A metal has a Fermi level where its electrons run out, so finding it means counting states from the bottom of the band upwards. A computer counts only at a finite set of wavevectors, the mesh. Smearing hides the gaps by letting each level fill gradually, over an energy range set by a width $\sigma$. The figure shows the count for a model metal: one tight-binding band on a simple cubic lattice, with hopping 1.21 eV between nearest neighbours and Fermi-Dirac smearing.

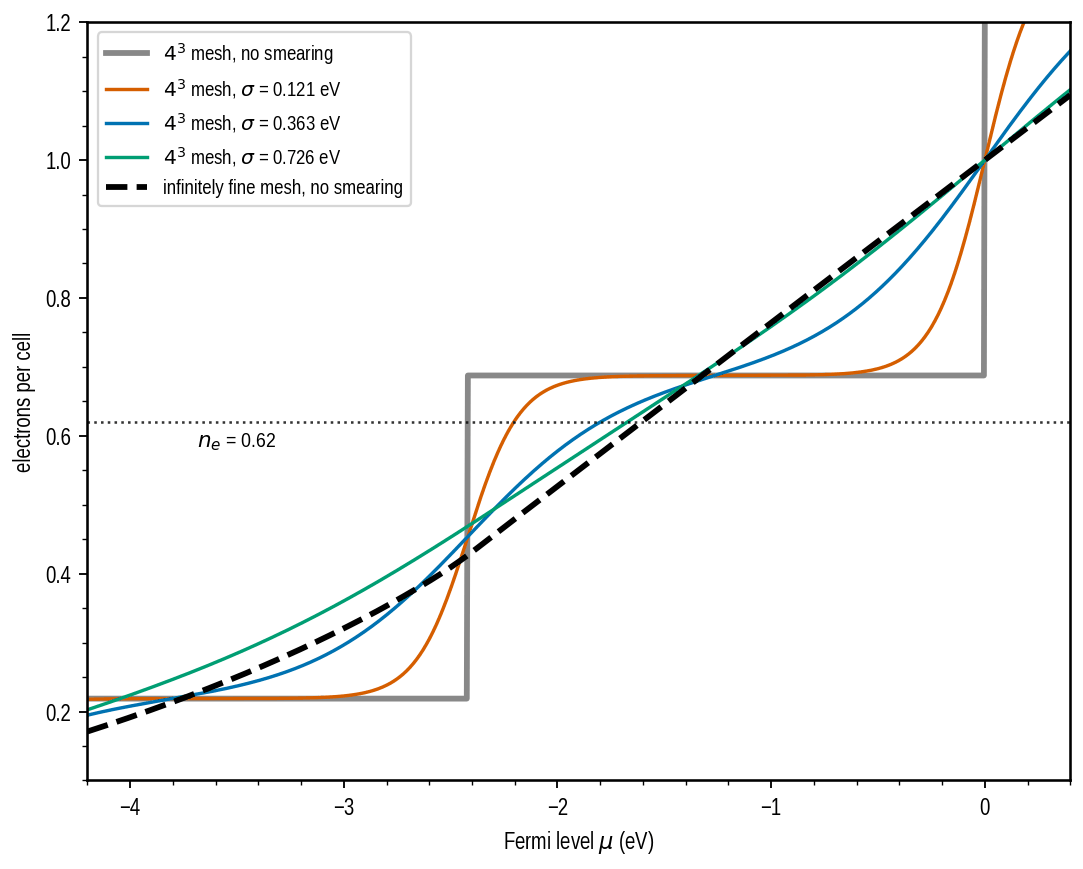

Take the parts one at a time.

1. **Grey staircase.** The $4^3$ mesh has 64 points, but symmetry gives many of them the same energy. The riser at −2.42 eV holds 15 points, hence $2 \times 15/64 = 0.47$ electrons per cell with both spins. Check this against its height.
2. **Dotted line.** It fixes the filling, $n_e = 0.62$. Where it meets a curve, the horizontal axis gives that curve's Fermi level $\mu$.
3. **Coloured curves.** The mesh is unchanged, while $\sigma$ grows from orange to blue to teal. The steps melt into a ramp.
4. **Dashed curve.** This is the target: every wavevector counted, nothing smeared. Its slope is the density of states.

## Question

Keep $\sigma = 0.726$ eV and refine the mesh until the smeared curve no longer changes. Set the filling to 0.30 electrons per cell. Where does the Fermi level end up, compared with that of the dashed curve at the same filling?

**A.** At the same energy, because a complete mesh leaves no error in the count.

**B.** At a higher energy, because a larger $\sigma$ raises the Fermi level, as the crossings on the dotted line show.

**C.** At a lower energy, with an offset that would almost vanish at a filling near 0.8.

**D.** At a lower energy, with an offset that would be the same at any filling, because $\sigma$ is the same.

## Answer: C

Smearing has a simple meaning on this graph. The smeared count at $\mu$ is an average of the unsmeared count over Fermi levels on both sides of $\mu$, weighted by a symmetric bell. For Fermi-Dirac smearing the bell has a full width at half maximum of $3.53\,\sigma$, here about 2.6 eV. On a complete mesh, the curve being averaged is the dashed one.

You can therefore test the outcome with a pair of points. Centre the bell at −3 eV and step 1 eV to each side. The dashed curve reads about 0.19 at −4 eV and 0.53 at −2 eV, with a mean of 0.36. Now read the dashed curve at −3 eV itself: it lies below that mean. The curve bends upwards here, so the right-hand partner adds more than the left-hand one takes away. Pairs further out push the same way, since the states thin out towards the bottom of the band.

The smeared count is thus too high at a given $\mu$. To hold only 0.30 electrons, the Fermi level must move down.

Repeat the test around −1 eV, where the filling is close to 0.8. The partners at −2 and 0 eV read 0.53 and 1.00, with a mean of about 0.76. This time the mean falls on the dashed curve. From about −2.4 eV to the right edge of the plot the curve is almost straight, and a symmetric average of a straight line returns the line. About an eighth of the bell's weight does lie beyond the bend, but there the curve leaves the line only gradually: at −3 eV it reads 0.32, where the extended line would give 0.29. Averaged over the whole bell, such gaps raise the count by only about 0.01, so the offset is small.

What matters, then, is the *curvature* of the count, which is the slope of the density of states. A large density of states does no harm by itself if it is flat.

### Why the others fail

**A** merges two separate limits. Refining the mesh removes the staircase, but the averaging stays as long as $\sigma$ does. The complete mesh leads to a smeared version of the dashed curve. To reach the dashed curve itself, $\sigma$ must also go to zero.

**B** turns the behaviour at one filling into a rule. On the dotted line, the crossings do move right from grey to orange, blue and teal. Slide a ruler down to 0.30 and follow the same sequence: the crossings move left. Both fillings cut the same grey riser, one in its upper part and the other in its lower part. As the riser tilts, its upper part leans right and its lower part leans left. These shifts tell you how a step melts on this coarse mesh, and their direction depends on where the filling cuts the step.

**D** has the right direction at 0.30, but a constant $\sigma$ does not give a constant offset. The pair test already gives different results at −3 and −1 eV. There is also a fixed point: at one electron per cell, all the smeared curves meet the dashed one at $\mu = 0$. This band is symmetric about zero energy, so electrons smeared above the Fermi level exactly balance the holes left below it, on any mesh with that symmetry and at any width. Agreement at half filling is therefore no evidence that either the mesh or the width is good enough.

Cost: a run of the calculation behind this took 0.18 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
